\section*{Closing the last pinholes in a tungsten film}

\subsection*{Problem}

A tungsten film is grown by chemical vapour deposition on the cylindrical sidewalls of $10^{6}$ vias, each $5\ \mathrm{\mu m}$ in diameter and $50\ \mathrm{\mu m}$ deep. In the growth model, all nuclei appear at the start, at independent random positions (a Poisson pattern) with mean density $N=10^{12}\ \mathrm{cm^{-2}}$. Each nucleus covers a disc whose radius $r$, measured along the wall, is the same for all nuclei and grows with time. A point is covered once it lies in at least one disc.

\begin{enumerate}
\item[(a)] Find the late-stage number of uncovered holes per unit area.
\item[(b)] At what radius is about one hole expected in all the vias together?
\item[(c)] What radius keeps the probability of any hole at or below $0.01$?
\end{enumerate}

\textbf{Conventions.} A hole is a connected uncovered region. Each sidewall is unrolled and treated as a window on an infinite flat pattern. A hole belongs to the via that contains its lowest point, so it is counted once. ``Late stage'' means that every uncovered region is bounded and that $x\gg1$, where the dimensionless coverage variable is
\begin{equation}
x=\pi N r^2 .
\label{eq:x}
\end{equation}

\subsection*{Solution}

\subsubsection*{Step 1: the chance that a point is bare}

\emph{Predict first: how does this chance depend on $x$?}

Scatter $M$ nuclei over an area $M/N$. One nucleus misses a chosen point by more than $r$ with probability $1-x/M$. All of them miss it with probability
\begin{equation}
\lim_{M\to\infty}\left(1-\frac{x}{M}\right)^{M}=e^{-x}.
\label{eq:bare}
\end{equation}
In a Poisson pattern, fixing one or two nuclei leaves the others Poisson with the same density. Hence a point on the edge of a given disc, or at the crossing of two given edges, is also missed by all other discs with probability $e^{-x}$.

\subsubsection*{Step 2: count holes by walking around them}

The bare fraction gives an area, not a number of holes. To count holes, walk along each boundary with the bare region on your left.

\emph{Predict: through what total angle do you turn on one circuit of a hole that has no covered island inside it?}

The answer is $2\pi$. An island inside the hole adds an inner boundary, which contributes $-2\pi$. Let $n_h$ be the number of holes per area and $n_i$ the number of islands per area. The total turning per area is then $2\pi(n_h-n_i)$. It has two sources.

\textbf{Arcs.} The disc lies on your right, so an arc of length $\ell$ turns you by $-\ell/r$. The exposed edge length per area is $2\pi rNe^{-x}$, which gives a turning of $-2\pi Ne^{-x}$.

\textbf{Corners.} Let two disc edges cross at a point from which the two centres are seen at an angle $\theta$. The bare corner has interior angle $\pi-\theta$, so you turn by $+\theta$. The centres are separated by $d=2r\sin(\theta/2)$, which gives $d\,\mathrm{d}d=r^2\sin\theta\,\mathrm{d}\theta$.

\emph{Predict: which factors enter when you sum over pairs of discs?}

There is a factor $\tfrac12$ because each pair is counted once, and a factor 2 because each pair has two crossings. The corner turning per area is
\begin{equation}
\frac{N^2}{2}\,e^{-x}\int_0^{2r}2\theta\,2\pi d\,\mathrm{d}d
=2\pi N^2r^2e^{-x}\int_0^{\pi}\theta\sin\theta\,\mathrm{d}\theta
=2\pi N x\,e^{-x},
\label{eq:corners}
\end{equation}
because the last integral equals $\pi$. Adding the two sources and dividing by $2\pi$ gives
\begin{equation}
n_h-n_i=N(x-1)e^{-x}.
\label{eq:net}
\end{equation}

\subsubsection*{Step 3: bound the islands}

\emph{Predict: what must be empty next to the leftmost nucleus of an island?}

Any nucleus within $2r$ of it would overlap its disc and belong to the same island. The left half of a disc of radius $2r$ around it therefore contains no nucleus. This half-disc has area $2\pi r^2$ and is empty with probability $e^{-2x}$. Each island has one leftmost nucleus, so
\begin{equation}
0\le n_i\le Ne^{-2x}.
\label{eq:islands}
\end{equation}
For $x>1$, the ratio of this bound to the right side of (\ref{eq:net}) is $e^{-x}/(x-1)$, which tends to zero as $x$ grows. The answer to (a) is therefore
\begin{equation}
n_h\simeq N(x-1)e^{-x}\qquad (x\gg1).
\label{eq:holes}
\end{equation}

\subsubsection*{Step 4: set the expected count to one}

The total sidewall area is
\begin{equation}
S=10^{6}\times\pi\,(5\ \mathrm{\mu m})(50\ \mathrm{\mu m})
=7.85\ \mathrm{cm^2},
\end{equation}
so the mean number of nuclei is $NS=7.85 \times 10^{12}$, with logarithm $L=\ln(NS)=29.7$. Setting $NS(x-1)e^{-x}=1$ and taking logarithms gives
\begin{equation}
x=L+\ln(x-1).
\label{eq:one}
\end{equation}

\emph{Predict: what do you get if you replace $x-1$ inside the logarithm by $L$?}

You get the estimate
\begin{equation}
x_0=L+\ln L=33.1.
\label{eq:estimate}
\end{equation}
Put it back into the hole count:
\begin{equation}
NS(x_0-1)e^{-x_0}=1+\frac{\ln L-1}{L}=1.08.
\label{eq:check}
\end{equation}
The count lies above one here because $\ln L>1$, and it tends to one as $L\to\infty$. Stopping at $x=L$ instead would leave $L-1=28.7$ expected holes, so the second logarithm matters.

For the target itself, solve (\ref{eq:one}) numerically. The derivative of $(x-1)e^{-x}$ is $(2-x)e^{-x}$, so the count falls steadily beyond $x=2$ and there is one root in that range:
\begin{equation}
x_1=33.16.
\end{equation}
By (\ref{eq:islands}), islands can raise the expected number of holes at $x_1$ by at most $NSe^{-2x_1}=1.2 \times 10^{-16}$. Equation (\ref{eq:x}) now gives the radius:
\begin{equation}
r_1=\sqrt{\frac{x_1}{\pi N}}
=\sqrt{\frac{33.16}{\pi\,(10^{12}\ \mathrm{cm^{-2}})}}
=3.25 \times 10^{-6}\ \mathrm{cm}=32.5\ \mathrm{nm}.
\label{eq:r1}
\end{equation}

\emph{Predict: how large is a hole at this stage?}

Divide the bare area fraction $e^{-x}$ by the hole density (\ref{eq:holes}). The mean bare area per hole is
\begin{equation}
\frac{1}{N(x_1-1)}=3.11\ \mathrm{nm^2}.
\end{equation}

\subsubsection*{Step 5: from an expected count to a probability}

An expected count of one does not promise a closed film. Markov's inequality says that the probability of at least one hole cannot exceed the expected number of holes.

\emph{Predict: which expression should you set equal to $0.01$?}

Use the upper bound on the expected count, with the island term included:
\begin{equation}
NS\left[(x-1)e^{-x}+e^{-2x}\right]=0.01.
\label{eq:risk}
\end{equation}
Both terms fall beyond $x=2$, so every larger $x$ also meets the requirement. The root is $x_p=37.91$, and
\begin{equation}
r_p=\sqrt{\frac{x_p}{\pi N}}=34.7\ \mathrm{nm}.
\label{eq:rp}
\end{equation}

The expected number of holes in all the vias together, $NS(x-1)e^{-x}$, is plotted on a logarithmic scale against the disc radius $r$, with the nucleus density fixed at $N=10^{12}\ \mathrm{cm^{-2}}$ and the wall area at $S=7.85\ \mathrm{cm^2}$. It falls steeply, passing one at $r_1$ and reaching $0.01$ at $r_p$, only $2.25\ \mathrm{nm}$ further on.

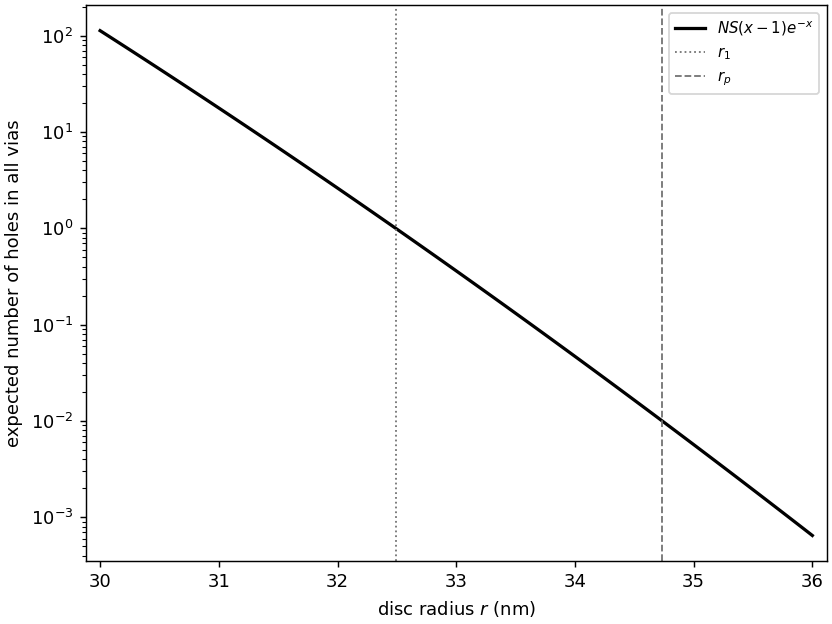

\subsection*{Answers}

\begin{enumerate}
\item[(a)] For $x\gg1$, the hole density is approximately $N(x-1)e^{-x}$, with $x=\pi Nr^2$.
\item[(b)] About one hole is expected in all the vias together at $r_1=32.5\ \mathrm{nm}$.
\item[(c)] A radius of $r_p=34.7\ \mathrm{nm}$ keeps the probability of any hole at or below $0.01$. This takes $2.25\ \mathrm{nm}$ of radial growth beyond $r_1$.
\end{enumerate}